# A false noise floor in the inductively degenerated amplifier

## Model

A generator of resistance $R_s$ drives a transistor through an inductor $L_g$, its series loss $R_l$ and the gate resistance $R_g$. Write $r=R_l+R_g$ and $R=R_s+r$. A lossless inductor $L_s$ grounds the source terminal. The output is the short-circuit drain current $i_d=g_mv_{gs}+i_n$, where $i_n$ is channel noise. We omit gate–drain capacitance, output conductance and induced gate noise.

Phasors are rms, $s=j\omega$ and $\omega_T=g_m/C_{gs}$. The noise sources are uncorrelated, with one-sided densities $4kT$ times the resistance for each resistor and $4kT\gamma g_{d0}$ for $i_n$. Here $g_{d0}$ is the zero-bias drain conductance, $\gamma$ the channel noise coefficient and $T=290$ K. The noise factor $F$ is the total output noise divided by the part due to $R_s$.

## The wrong attempt

**Step 1.** Without noise, a gate current $i$ gives $v_{gs}=i/(sC_{gs})$, so $L_s$ carries $(1+\omega_T/s)i$ and

$$Z_{in}=r+s(L_g+L_s)+\frac{1}{sC_{gs}}+\omega_TL_s.$$

**Step 2.** A match at $\omega_0$ requires

$$\omega_0^2(L_g+L_s)C_{gs}=1,\qquad r+\omega_TL_s=R_s.$$

**Step 3 (wrong).** Give the whole input resistance a thermal noise voltage of density $4kT(r+\omega_TL_s)$.

**Step 4.** Add the channel contribution $F_{ch}\ge0$:

$$F_{wrong}=1+\frac{r+\omega_TL_s}{R_s}+F_{ch}=2+F_{ch}.$$

This wrongly puts a floor of 3.01 dB under the matched amplifier's noise figure, $10\log_{10}F$.

## The symptom

Set $r=0$ and $\gamma=0$. The amplifier now consists of lossless reactances and a noiseless controlled source, so $F=1$. The attempt still gives 2: it reports noise that no element generates.

## The faulty line

Step 3 applies Nyquist's theorem, which requires thermal equilibrium, to a resistance created by feedback around a biased transistor. With $i_n=0$, the controlled source carries $i_d=\omega_Ti/s$ and absorbs the signal power

$$\mathrm{Re}\left[-sL_s(i+i_d)\,i_d^*\right]=\omega_TL_s|i|^2.$$

The power entering $\omega_TL_s$ thus goes to the channel, whose noise is already counted in $i_n$.

## The mended derivation

Let $v$ be the generator voltage plus the noise voltages of $R_s$, $R_l$ and $R_g$. Since $i_n$ also flows through $L_s$,

$$v=(R_s+Z_{in})i+sL_si_n,\qquad i_d=\frac{\omega_T}{s}i+i_n.$$

At resonance $R_s+Z_{in}=R+\omega_TL_s$. Eliminating $i$ gives

$$i_d=\frac{\omega_T}{j\omega_0(R+\omega_TL_s)}\left[v+j\frac{\omega_0}{\omega_T}R\,i_n\right].$$

The resistance $\omega_TL_s$ scales signal and noise alike and cancels from $F$. Dividing the bracket's noise density by $4kTR_s$ yields

$$\boxed{F=1+\frac{R_l+R_g}{R_s}+\gamma g_{d0}\frac{R^2}{R_s}\left(\frac{\omega_0}{\omega_T}\right)^2}$$

The last term is $F_{ch}$, and $r=\gamma=0$ now gives $F=1$. For $r\ll R_s$ the match becomes $\omega_TL_s\approx R_s$, and

$$F\approx1+\frac{R_l+R_g}{R_s}+\gamma g_{d0}R_s\left(\frac{\omega_0}{\omega_T}\right)^2.$$

## Size of the error

Take a model GaAs pHEMT amplifier with bond-wire inductors at 2 GHz and $R_s$ = 50 Ω. Assume $g_m$ = 200 mS, $C_{gs}$ = 1 pF, $g_{d0}$ = 200 mS, $\gamma$ = 1, $R_l$ = 2 Ω and $R_g$ = 1 Ω; the results belong to this model. Step 2 gives $\omega_TL_s$ = 47 Ω, $L_s$ = 0.235 nH and $L_g$ = 6.10 nH.

| Calculation | $F$ | Noise figure (dB) | Noise temperature $(F-1)T$ (K) |
|---|---|---|---|
| Wrong attempt | 2.044 | 3.11 | 303 |
| Mended | 1.104 | 0.43 | 30.3 |
| Mended, small-loss form | 1.099 | 0.41 | 28.8 |

The slip adds $\omega_TL_s/R_s$ = 0.94 to $F$. It overstates the noise figure by 2.67 dB and the noise temperature by a factor of 10.0.

The false floor of Step 4 shows when the noise figure is plotted against the design frequency, with $L_g$ retuned for a match at each frequency and $R_s$, $L_s$, $R_l$, $R_g$ and the transistor parameters held at the values above. As the frequency falls, $F_{ch}$ vanishes and the wrong curve levels off at 3.01 dB, while the mended curve drops to the 0.25 dB set by $R_l$ and $R_g$. The small-loss form lies slightly below the full mended result, and the gap widens as channel noise grows.

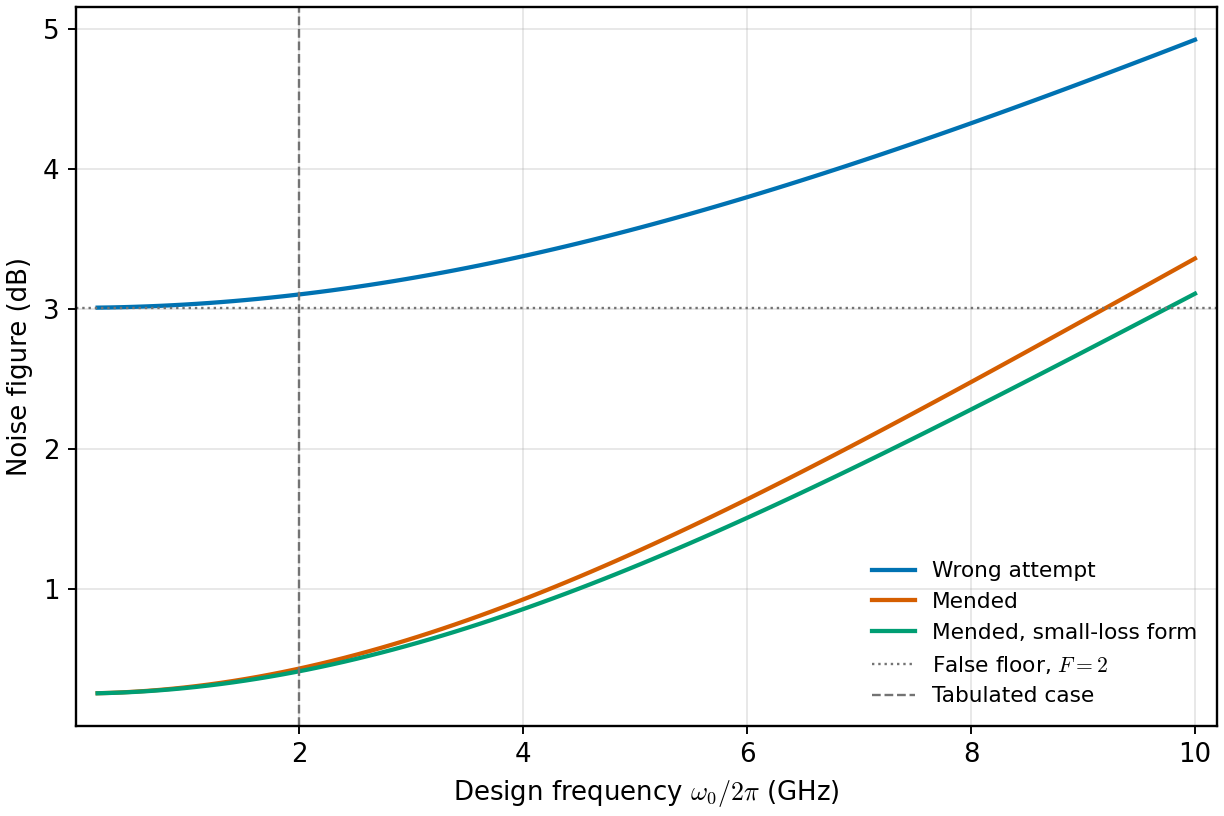

